Student: The claim is that three bosons can be bound arbitrarily deeply by a pair force that binds two of them by a small, fixed amount. I don't see how a Hamiltonian allows that. What is held fixed, and what varies?

Lecturer: The dimer energy is fixed and the range r₀ of the force goes to zero, so we compare a family of Hamiltonians. We will prove that each member has a finite three-body ground energy E₃, and that E₃ ≤ −cħ²/(mr₀²) with a constant c > 0 independent of the range. That is the Thomas collapse.

The premises are these. We have three identical spinless bosons of mass m, nonrelativistic, in three dimensions, with the centre of mass at rest. They interact through pair forces of Yamaguchi form, and there is no three-body force. Momenta are wave vectors, energies carry a factor ħ²/m that I omit until I restore it, and scalar products are integrals over wave vectors without factors of 2π. A pair with relative wave vector p has the Hamiltonian

H₂ = p² − λ|g⟩⟨g|,   g(p) = β²/(p² + β²),   λ > 0.   (1)

The Fourier transform of g is proportional to exp(−βr)/r, so we define the range as r₀ = 1/β.

Student: Then show me first that the dimer can be held in place while β changes.

Lecturer: Write its energy as E₂ = −γ² with γ > 0. The Schrödinger equation reads (p² + γ²)φ = λg⟨g|φ⟩, so φ is proportional to g/(p² + γ²). Taking the scalar product of φ with g gives 1 = λI(γ), where partial fractions in p² yield

I(s) = ∫d³p g(p)²/(p² + s²) = π²β³/(β + s)².   (2)

Since I decreases strictly with s, there is at most one bound state. For any β we put it at −γ² by choosing λ = 1/I(γ). With ⟨g|g⟩ = π²β³, the pair force becomes

−λ|g⟩⟨g| = −(β + γ)²P,   (3)

where P is the projector onto g.

We also need the scattering length a. At zero energy insert ψ = δ³(p) + Ng(p)/p² into H₂ψ = 0. Because g(0) = 1, this gives N = λ[1 + NI(0)], or N = 1/[I(γ) − I(0)]. The Fourier integral ∫d³p exp(ip·r)ψ equals 1 + 2π²N[1 − exp(−βr)]/r. Its form at large r is 1 − a/r by the definition of a, so

a = 2π²/[I(0) − I(γ)] = 2(β + γ)²/[βγ(2β + γ)].   (4)

As β → ∞ at fixed γ, a tends to 1/γ.

Student: But (3) says that the depth of the force grows like β². Of course the energy goes to minus infinity.

Lecturer: The dimer is bound by the same force, yet its energy stays at −γ². We have to decide whether the energy of three particles also stays bounded as β grows.

Let their wave vectors be k₁, k₂, k₃, with sum zero. Define q₁ = k₁ and p₁ = (k₂ − k₃)/2, and likewise by cyclic permutation. For each i the kinetic energy is T = (k₁² + k₂² + k₃²)/2 = pᵢ² + 3qᵢ²/4, and the measure d³pᵢ d³qᵢ equals d³k₁ d³k₂. The Hamiltonian is

H = T + V,   V = −(β + γ)²(P₁ + P₂ + P₃),   (5)

where Pᵢ projects onto g in the variable pᵢ and leaves qᵢ alone. By the variational principle, E₃ is the infimum of ⟨Ψ|H|Ψ⟩/⟨Ψ|Ψ⟩ over functions Ψ of finite kinetic energy that are symmetric in the three particles.

For such a Ψ the three pairs contribute equally to the potential energy. With p = p₁ and q = q₁,

⟨Ψ|V|Ψ⟩ = −3λ⟨u|u⟩,   u(q) = ∫d³p g(p)Ψ(p, q).   (6)

Student: And which trial function do you propose? It has to follow the force down to distances of order r₀.

Lecturer: We build that in. Take a number κ > 0 and a square-integrable function f(q), and set

Φ[f] = g(p₁)f(q₁) + g(p₂)f(q₂) + g(p₃)f(q₃),
Ψ[f] = Φ[f]/(T + κ²).   (7)

This is the Faddeev form: one component for each pair, with f describing the third particle. Since g is even, Ψ[f] is symmetric. Since Φ[f] is square-integrable, Ψ[f] is normalizable and has finite kinetic energy.

Now compute the u that belongs to Ψ[f], and call it Kf. The first term of Φ[f] gives I(s(q))f(q), with s(q) = √(κ² + 3q²/4). In the second term put q′ = k₂. Then p₁ = q′ + q/2 and p₂ = −(q + q′/2), at fixed q we have d³p = d³q′, and the kinetic energy is

D = q² + q′² + q·q′.

The third term equals the second, by the exchange of particles 2 and 3. Therefore

(Kf)(q) = I(s(q))f(q) + ∫d³q′ X(q, q′)f(q′),
X(q, q′) = 2g(q′ + q/2)g(q + q′/2)/(D + κ²).   (8)

The kernel X is positive and symmetric. It describes the exchange of a particle between two different pairs.

Student: Now you need the norm of Ψ[f], with a squared denominator and all the cross terms.

Lecturer: The sign of ⟨H + κ²⟩ is enough, and the norm does not affect it. For any symmetric Ψ with projection u, the three terms of Φ[f] contribute equally, so ⟨Φ[f]|Ψ⟩ = 3⟨f|u⟩. In particular,

⟨Ψ[f]|T + κ²|Ψ[f]⟩ = ⟨Φ[f]|Ψ[f]⟩ = 3⟨f|K|f⟩.

By (6) the potential energy is −3λ⟨Kf|Kf⟩, and the Cauchy–Schwarz inequality gives ⟨Kf|Kf⟩ ≥ ⟨f|K|f⟩²/⟨f|f⟩. Define

Δ[f] = ⟨f|K|f⟩ − ⟨f|f⟩/λ = ⟨f|X|f⟩ − ⟨f|W|f⟩,
W(q) = I(γ) − I(s(q)).   (9)

Adding the kinetic and potential parts, we get

⟨Ψ[f]|H + κ²|Ψ[f]⟩ ≤ −3λ Δ[f] ⟨f|K|f⟩/⟨f|f⟩.   (10)

If Δ[f] > 0, then ⟨f|K|f⟩ > 0 by (9), and the right side of (10) is negative. So one function f with Δ[f] > 0 proves E₃ < −κ². Think of ⟨f|X|f⟩ as the gain from exchange and of ⟨f|W|f⟩ as the cost that it has to exceed.

Student: You still have to produce that function, and with κ of order β. I would like to see the integrals done.

Lecturer: Take the Gaussian f(q) = exp(−q²/b²), with a width b to be chosen. We bound the cost from above and the gain from below.

For the cost, I(γ) ≤ I(0) = π²β. The convex function (1 + y)⁻² lies above its tangent 1 − 2y for y ≥ 0, so I(s) ≥ π²β − 2π²s. Hence W ≤ 2π²s(q). Squaring both sides verifies that s(q) ≤ √3 q/2 + κ²/(√3 q). The two integrals we need are ∫d³q q f² = πb⁴/2 and ∫d³q f²/q = πb², and so

⟨f|W|f⟩ ≤ π³[(√3/2)b⁴ + (2/√3)κ²b²].   (11)

Student: For the gain you will want to set g = 1. But g is smaller than 1, so that would overestimate the gain and spoil the bound.

Lecturer: It would, so we keep the form factors. Write X as 2/D times three factors of the form 1/(1 + y), with y equal to p₁²/β², p₂²/β² and κ²/D. Each factor is at least exp(−y). Their product is thus at least the exponential of minus the sum of the three y, and that is at least 1 minus the sum. Moreover p₁² ≤ D and p₂² ≤ D, because D = pᵢ² + 3qᵢ²/4. Therefore

X ≥ 2/D − 2κ²/D² − 4/β².   (12)

Since f is positive, we may multiply by f(q)f(q′) and integrate. All three terms follow from one Gaussian integral. In the rotated variables Q₊ = (q + q′)/√2 and Q₋ = (q − q′)/√2 we have q² + q′² = Q₊² + Q₋² and D = 3Q₊²/2 + Q₋²/2. For t ≥ 0 this gives

∫d³q d³q′ f(q)f(q′) exp(−tD) = π³b⁶[(1 + τ/2)(1 + 3τ/2)]^(−3/2),   τ = tb².

At t = 0 we obtain π³b⁶, which serves for the last term of (12). For the other two use 1/D = ∫dt exp(−tD) and 1/D² = ∫dt t exp(−tD), with t running from 0 to ∞. The substitution v² = (1 + τ/2)/(1 + 3τ/2) turns them into integrals over v from 1/√3 to 1:

∫d³q d³q′ f(q)f(q′)/D = π³b⁴ ∫dv (3 − 1/v²) = π³b⁴(4 − 2√3),
∫d³q d³q′ f(q)f(q′)/D² = π³b² ∫dv 2(1/v² − 1) = π³b²(8/√3 − 4).

The gain therefore satisfies

⟨f|X|f⟩ ≥ π³[(8 − 4√3)b⁴ − (16/√3 − 8)κ²b² − 4b⁶/β²].   (13)

Subtracting (11), we find

Δ[f] ≥ π³b²[Ab² − 4b⁴/β² − Cκ²],
A = 8 − 9√3/2 = 0.206,   C = 6√3 − 8 = 2.39.   (14)

Student: The leading gain and the leading cost both go as b⁴. So everything hangs on a difference of two pure numbers?

Lecturer: Yes, on the sign of A, and A is positive because 16² > 3·9². Raising b, which confines the third particle more tightly, then increases the bracket in (14) until the range term −4b⁴/β² stops it. The bracket is largest at b² = Aβ²/8, where it equals A²β²/16 − Cκ². So Δ[f] > 0 for every κ² below A²β²/(16C), and E₃ lies below −κ² for each of these κ. Restoring the units, we have

E₃ ≤ −cħ²/(mr₀²),   c = A²/(16C) = 0.00111.   (15)

The constant does not depend on γ, because we removed γ with I(γ) ≤ I(0). At fixed dimer energy, E₃ goes to −∞ as r₀ → 0.

Student: Two objections. Your trial state might just be a dimer with a distant atom. And an upper bound does not give a growth law, since E₃ could fall faster, or already be −∞ at finite range.

Lecturer: A dimer and a free atom have energy at least −γ². The bound (15) lies below that as soon as β/γ > 1/√c, which is 30.1. For the second objection, look at (5). The kinetic energy is nonnegative and a projector is at most 1, so E₃ ≥ −3(β + γ)². Each Hamiltonian of the family is thus bounded below. Dividing both bounds by the negative number E₂ = −γ² gives

c(β/γ)² ≤ E₃/E₂ ≤ 3(1 + β/γ)².   (16)

Both sides grow as (β/γ)², so that is the growth law.

Student: That traps the ratio between two parabolas. Does it approach one of them, or any parabola at all? And what does it have to do with the Efimov limit, where the range stays fixed?

Lecturer: One rescaling answers both. Measure all wave vectors in units of β. This is a unitary change of variables, and it turns (5) into

H = β²[T − (1 + x)²(P₁ + P₂ + P₃)],   x = γ/β,   (17)

where T and the projectors are now those for β = 1. The bracket contains the single parameter x. Calling its ground energy −ε(x), we have

E₃ = −ε(x)ħ²/(mr₀²),   E₃/E₂ = ε(x)/x²,

while (4) becomes a/r₀ = 2(1 + x)²/[x(2 + x)].

The Thomas limit is β → ∞ at fixed γ. The Efimov limit is a → ∞ at fixed range, reached here by γ → 0 at fixed β. Both are the limit x → 0 of the same operator. In the first we keep the energy unit ħ²γ²/m fixed and E₃ diverges. In the second we keep ħ²β²/m fixed, E₂ goes to zero and E₃ stays finite.

For the convergence, note that P₁ + P₂ + P₃ lies between 0 and 3, and that its coefficient in (17) grows by x(2 + x) as the parameter goes from 0 to x. The variational principle then gives

0 ≤ ε(x) − ε(0) ≤ 3x(2 + x).

So ε(x) tends to ε(0), and (16) places ε(0) between c and 3. Since xa/r₀ tends to 1,

(E₃/E₂)/(a/r₀)² → ε(0) > 0   as r₀/a → 0.   (18)

Student: Nothing in (6) to (10) used the number of dimensions. Why shouldn't three bosons collapse on a line or in a plane?

Lecturer: Those steps do hold there, with the same g, with d-dimensional integrals and with λ = 1/I(γ). What changes is the comparison of gain and cost.

Student: But if your Gaussian fails there, that proves nothing. Another trial function might work.

Lecturer: So we need the converse of our criterion. Suppose that, for some κ, Δ[f] ≤ 0 for every f. Take any symmetric Ψ, with projection u, and build Φ[u] from that u. Then ⟨Φ[u]|Ψ⟩ = 3⟨u|u⟩. The Cauchy–Schwarz inequality with the weight T + κ² gives

9⟨u|u⟩² ≤ ⟨Φ[u]|(T + κ²)⁻¹|Φ[u]⟩ ⟨Ψ|T + κ²|Ψ⟩.

The first factor on the right is 3⟨u|K|u⟩, which by supposition is at most 3⟨u|u⟩/λ. Hence ⟨Ψ|T + κ²|Ψ⟩ ≥ 3λ⟨u|u⟩, and by (6) this says ⟨Ψ|H + κ²|Ψ⟩ ≥ 0. Thus E₃ < −κ² if and only if some f has Δ[f] > 0.

Now fix κ > γ. Since s(q) ≥ κ, the cost obeys

W(q) ≥ I(γ) − I(κ) = ∫dᵈp g²(κ² − γ²)/[(p² + γ²)(p² + κ²)].

As β → ∞, g rises to 1. By monotone convergence the right side tends to π/γ − π/κ for d = 1 and to 2π ln(κ/γ) for d = 2.

This time we want an upper bound on the gain, so g ≤ 1 works in our favour. We use the Schur test: if a positive symmetric kernel X and a positive function w satisfy ∫dᵈq′ X(q, q′)w(q′) ≤ Mw(q), then ⟨f|X|f⟩ ≤ M⟨f|f⟩ for every f.

For d = 1 take w = 1. Since D + κ² = (q′ + q/2)² + s(q)², the integral of X over q′ is at most 2π/s(q), so M = 2π/κ will do. The limiting cost exceeds this when κ > 3γ.

For d = 2 use D ≥ (q² + q′²)/2, which gives X ≤ 4/(q² + q′²), and take w = 1/q. Then ∫d²q′ 4/[(q² + q′²)q′] = 4π²/q, so M = 4π². The limiting cost exceeds this when κ > γ exp(2π).

For any such κ and all sufficiently large β, Δ[f] ≤ 0 for every f, and so E₃ ≥ −κ². As r₀ → 0, the upper limit of E₃/E₂ is therefore at most 9 in one dimension and at most exp(4π) in two. There is no collapse in either case.

Student: Back to three dimensions, then. The two sides of (16) are far apart. Where does E₃ lie for something definite, say lithium-7?

Lecturer: The criterion and its converse determine it. For κ > γ, W is bounded below by a positive constant. So E₃ < −κ² holds precisely when the largest eigenvalue of the kernel

X(q, q′)/√(W(q)W(q′))   (19)

exceeds 1. This kernel is positive and square-integrable. By the Perron–Frobenius theorem for integral operators, its largest eigenvalue is simple and has a positive eigenfunction, which is therefore rotationally invariant. The eigenvalue decreases as κ grows, because X falls and W rises. At the κ where it equals 1, we have E₃ = −κ². There the eigenfunction divided by √W is an f with Kf = f/λ, so VΨ[f] = −Φ[f], and Ψ[f] is a normalizable eigenstate of H.

To evaluate the eigenvalue, we integrate over the angle between q and q′ with a four-point Gauss rule in its cosine. We use 16 points equally spaced in ln q, from 0.015 β to 12.8 β, and adjust κ until the largest eigenvalue of the resulting symmetric matrix is 1. At each κ found in this way, a wider and finer grid with 24 radial and five angular points reproduces the eigenvalue 1 to one part in a thousand.

Model the Li-7 atoms as identical bosons of mass 7.016 amu with the force (1). Assume 1/γ = 100 nm, and assume in turn the ranges r₀ = 2, 1 and 0.5 nm. These are parameters of the model, and the results are the model's. The dimer binding energy divided by Planck's constant is |E₂|/h = 144 kHz in all three cases. The bounds in the table are those of (16).

r₀ (nm) | a (nm) | lower bound | E₃/E₂ | upper bound | ε | trimer binding/h (MHz)
2 | 103.0 | 2.77 | 206 | 7803 | 0.0823 | 29.6
1 | 101.5 | 11.1 | 718 | 30603 | 0.0718 | 103
0.5 | 100.8 | 44.2 | 2670 | 1.21 × 10⁵ | 0.0667 | 385

Student: So the dimer stays put and the scattering length changes by just 2.2 percent, while the two halvings of the range multiply the trimer binding by 3.49 and then by 3.72.

Lecturer: And by (18) that factor tends to 4. The same calculation at x = 0 gives ε(0) = 0.0619. As the range shrinks at fixed dimer energy, the trimer of this Yamaguchi model therefore follows E₃ ≈ −0.0619 ħ²β²/m, and E₃/E₂ grows as 0.0619 (a/r₀)².

Where does the trimer lie between the two parabolas of (16)? The plot shows both bounds on E₃/E₂ against β/γ at fixed dimer energy, together with the asymptote ε(0)(β/γ)² and the three Li-7 results for 1/γ = 100 nm. The results approach the asymptote from above as the range shrinks, and even the lower bound rises past the value 1, which belongs to a dimer and a free atom, at β/γ = 30.1.

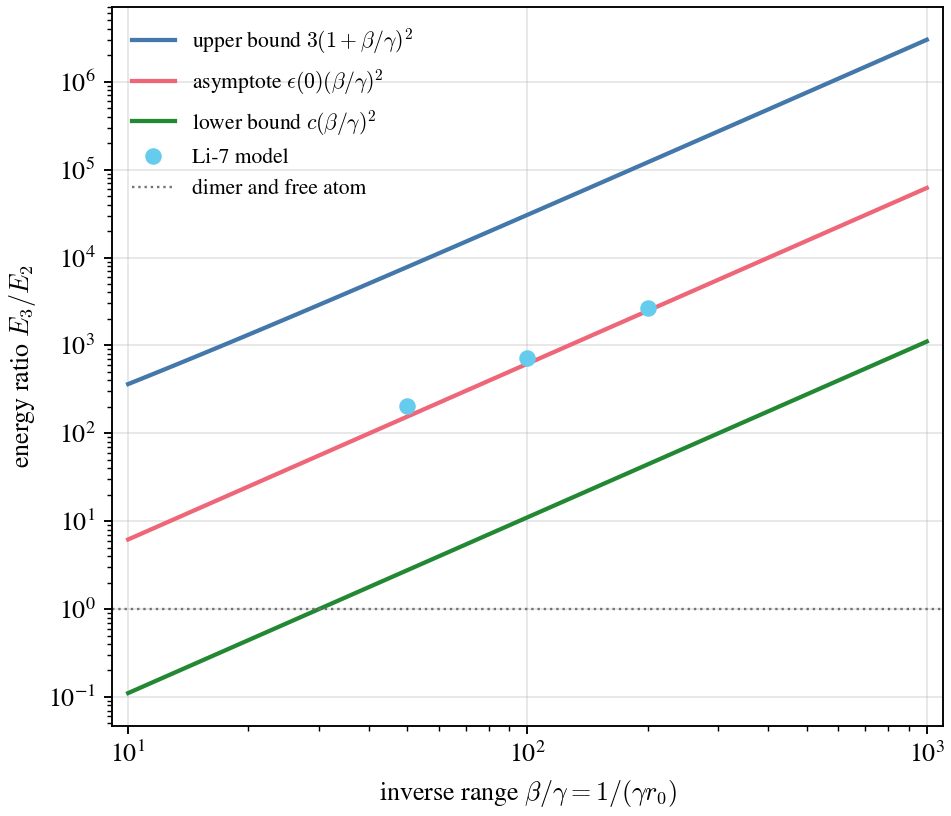

